# Width of the current-induced base

When the collector current density of an npn transistor exceeds a threshold $J_K$, holes enter the lightly doped collector and lengthen the neutral base. This is the Kirk effect. Three sheets of charge are enough to find the width $w_i$ of the added base, and Poisson's equation shows why they give the same width as the continuous charge distribution.

## Premises and conventions

The collector occupies $0<x<W_C$, with the base on the left and the subcollector on the right. It has permittivity $\varepsilon$ and a uniform density $N_C$ of ionised donors. The elementary charge is $q>0$, and $J$ is the magnitude of the electron current density. With $\psi$ the electrostatic potential, define $F=d\psi/dx=-E_x$. A positive $F$ drives electrons towards the subcollector and holes back towards the base.

The results hold under five premises:

1. The flow is steady and one-dimensional, without generation or recombination.
2. The depleted zones of the heavily doped base and subcollector are treated as sheets of zero thickness.
3. The space-charge layer $w_i<x<W_C$, of width $d=W_C-w_i$, contains no holes. Electrons cross all of it at the saturated velocity $v$.
4. The induced base $0<x<w_i$ is neutral and takes up no voltage. Holes there compensate the electrons in excess of $N_C$.
5. The potential rise $V>0$ across the space-charge layer is fixed. It is the internal base–collector reverse bias plus the built-in potential.

By premise 3 the electron density in the space-charge layer is $J/(qv)$. The net charge density there is $-s$, with

$$s=\frac{J}{v}-qN_C=\frac{J-J_0}{v},\qquad J_0=qvN_C .$$

We take $J>J_0$, so that electrons outnumber donors and $s$ is positive.

The holes set the condition at the left edge of the layer. A negative $F(w_i)$ would pull them further into the collector, so the edge could not rest. A positive $F(w_i)$ pushes them back until it falls to zero or the edge reaches $x=0$, where uncovered acceptors can support the field. A steady state therefore has either $w_i=0$ with $F(0)\ge 0$, or $w_i>0$ with $F(w_i)=0$.

## The three-sheet model

Collapse the charge of the space-charge layer onto its midplane, and place one sheet at each edge. The three charges sum to zero because the field vanishes in the neutral regions on both sides.

| Sheet | Position | Charge per area | Origin |
|---|---|---|---|
| 1 | $w_i$ | $-Q_1$ | uncovered base acceptors |
| 2 | $w_i+d/2$ | $-sd$ | drifting electrons less donors |
| 3 | $W_C$ | $Q_1+sd$ | uncovered subcollector donors |

Gauss's law gives $F_a=Q_1/\varepsilon$ between sheets 1 and 2, and $F_b=(Q_1+sd)/\varepsilon$ between sheets 2 and 3. Each gap is $d/2$ wide, so

$$V=\frac{d}{2}\,(F_a+F_b)=\frac{Q_1d}{\varepsilon}+\frac{sd^2}{2\varepsilon}. \tag{1}$$

The edge condition fixes one of the two unknowns $Q_1$ and $d$, and equation (1) gives the other.

**Edge at the junction.** With $d=W_C$,

$$Q_1=\frac{\varepsilon V}{W_C}-\frac{sW_C}{2}.$$

A rising current increases the charge on sheet 2, and sheet 1 gives up charge to keep $V$ fixed. Sheet 1 is empty when $s=2\varepsilon V/W_C^2$, which defines the threshold

$$J_K=qvN_C+\frac{2\varepsilon vV}{W_C^2}. \tag{2}$$

**Edge inside the collector.** With $Q_1=0$, the voltage is kept fixed by a shrinking layer:

$$(J-J_0)\,d^2=2\varepsilon vV=(J_K-J_0)\,W_C^2. \tag{3}$$

Solving for $d$ and using $w_i=W_C-d$ gives

$$\boxed{\,w_i=W_C\left[1-\sqrt{\frac{J_K-qvN_C}{J-qvN_C}}\,\right]\,},\qquad J\ge J_K. \tag{4}$$

Below $J_K$ the second solution would need $d>W_C$, and above $J_K$ the first would need $Q_1<0$. Each current thus has one admissible solution. The square root arises because the charge on sheet 2 and its distance from sheet 3 are both proportional to $d$.

## Comparison with the continuous collector

For any profile $s(x)$, Poisson's equation reads $\varepsilon\,dF/dx=s(x)$. Integrating twice and exchanging the order of integration gives the general statement

$$V=F(w_i)\,d+\frac{1}{\varepsilon}\int_{w_i}^{W_C}(W_C-x)\,s(x)\,dx. \tag{5}$$

The integral is the total charge multiplied by the distance of its centroid from the subcollector. Moving all the charge to its centroid therefore leaves $V$ unchanged. For uniform $s$ the centroid is the midplane and the integral equals $sd^2/2$. With $F(w_i)=Q_1/\varepsilon$, equation (5) becomes equation (1), so the sheet model reproduces the threshold and the width exactly under premises 1 to 5.

Above threshold, with $\psi(w_i)=0$, the continuous solution is

$$F(x)=\frac{V}{d/2}\,\frac{x-w_i}{d},\qquad \psi(x)=V\left(\frac{x-w_i}{d}\right)^2 .$$

Its field is zero at the left edge and peaks at $V/(d/2)$ at the subcollector. These are the values $F_a$ and $F_b$ of the sheet model. The two descriptions differ inside the layer: at the midplane the continuous potential is $V/4$, whereas the sheet potential is still zero.

## A silicon collector above threshold

Take a silicon collector with $W_C$ = 500 nm, operated at 1.5 times $J_K$. The relative permittivity is 11.7 (compiled value at 300 K, Ioffe Institute). The assumed model parameters are $N_C$ = 2.0 × 10¹⁶ cm⁻³, $v$ = 1.0 × 10⁷ cm/s and $V$ = 3 V. The numbers that follow belong to this model.

The two terms of equation (2) are 32.0 and 24.9 kA/cm². Hence $J_K$ = 56.9 kA/cm² and $J$ = 85.4 kA/cm². The drifting electrons have a density of 5.33 × 10¹⁶ cm⁻³, which exceeds $N_C$ by 3.33 × 10¹⁶ cm⁻³.

If the edge stayed at the junction, $F(0)$ would be −68.7 kV/cm. This negative value draws holes into the collector. Equation (4) places the new edge at

**$w_i$ = 159 nm,**

which is 31.7 % of the collector and leaves $d$ = 341 nm. Sheet 2 then holds 1.14 × 10¹² electron charges per cm². It sets up $F_b$ = 176 kV/cm over a gap of 171 nm, and the product returns the assumed 3 V.

For the same collector at several currents:

| $J/J_K$ | $w_i$ (nm) | $d$ (nm) | Peak field $F_b$ (kV/cm) |
|---|---|---|---|
| 1 | 0 | 500 | 120 |
| 1.25 | 101 | 399 | 150 |
| 1.5 | 159 | 341 | 176 |
| 2 | 224 | 276 | 218 |
| 3 | 288 | 212 | 283 |

The ratio $m=J/J_K$ does not fix the width by itself. With $b=J_0/J_K$, which lies between 0 and 1, equation (4) becomes

$$\frac{w_i}{W_C}=1-\sqrt{\frac{1-b}{m-b}} .$$

The fraction under the root has the derivative $(1-m)/(m-b)^2$ with respect to $b$, which is negative for $m>1$. At a given $m$ the width therefore grows with doping. For $m$ = 1.5 it tends to 91.8 nm as $N_C\to0$. An assumed doping of 1.0 × 10¹⁷ cm⁻³ raises $J_K$ to 185 kA/cm², and the width at the same $m$ is then 270 nm.

The current ratio $m$ runs from 1 to 3 in the plot, which shows $w_i$ from equation (4) for $N_C$ = 2.0 × 10¹⁶ cm⁻³, for 1.0 × 10¹⁷ cm⁻³ and for the limit $N_C\to0$, all with $W_C$ = 500 nm, $V$ = 3 V and the same $v$. Each curve is referred to its own $J_K$, so all three leave zero at $m=1$, where they are steepest. The more heavily doped the collector, the faster the initial rise and the wider the induced base at any given $m>1$.

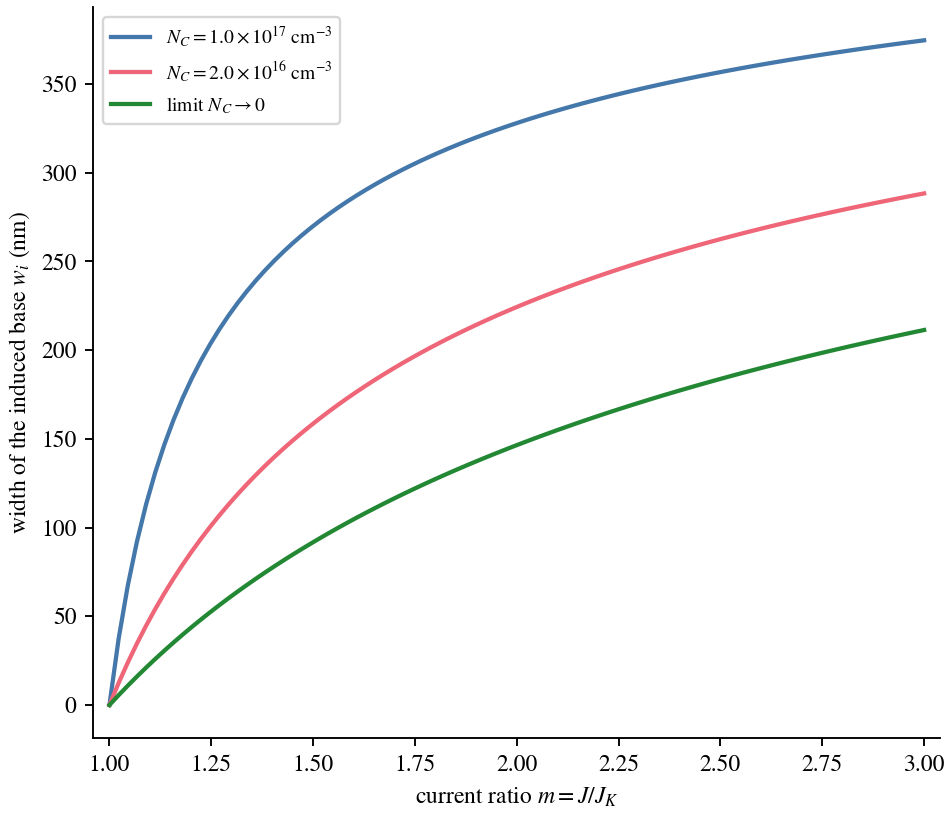

## Consequence for the signal delay

Add the premise that electrons diffuse across the whole neutral layer, of length $L=W_B+w_i$, with one effective diffusion coefficient $D$. Here $W_B$ is the width of the original base. Constant current makes the electron profile linear, and it must end at the density $J/(qv)$ of the space-charge layer:

$$n(x)=\frac{J}{qv}+\frac{J\,(w_i-x)}{qD},\qquad -W_B<x<w_i .$$

The stored electron charge per area is then $Q_n=J\,[L/v+L^2/(2D)]$. Define the small-signal storage delay as $\tau_n=dQ_n/dJ$ at fixed $V$. Equation (3) gives $dw_i/dJ=d/[2(J-J_0)]$, so above threshold

$$\tau_n=\frac{L}{v}+\frac{L^2}{2D}+\left(\frac1v+\frac LD\right)\frac{J\,d}{2(J-J_0)} .$$

The last term is the charge added by the motion of the edge. Below threshold it is absent and $L=W_B$.

With the assumed values $W_B$ = 100 nm and $D$ = 20 cm²/s, the delay below threshold is 3.50 ps. Because $w_i$ leaves zero with a finite slope, the model's delay steps to 37.8 ps just above $J_K$. At 1.5 times $J_K$ it reaches 57.4 ps, of which 38.1 ps, more than half, comes from the motion of the edge.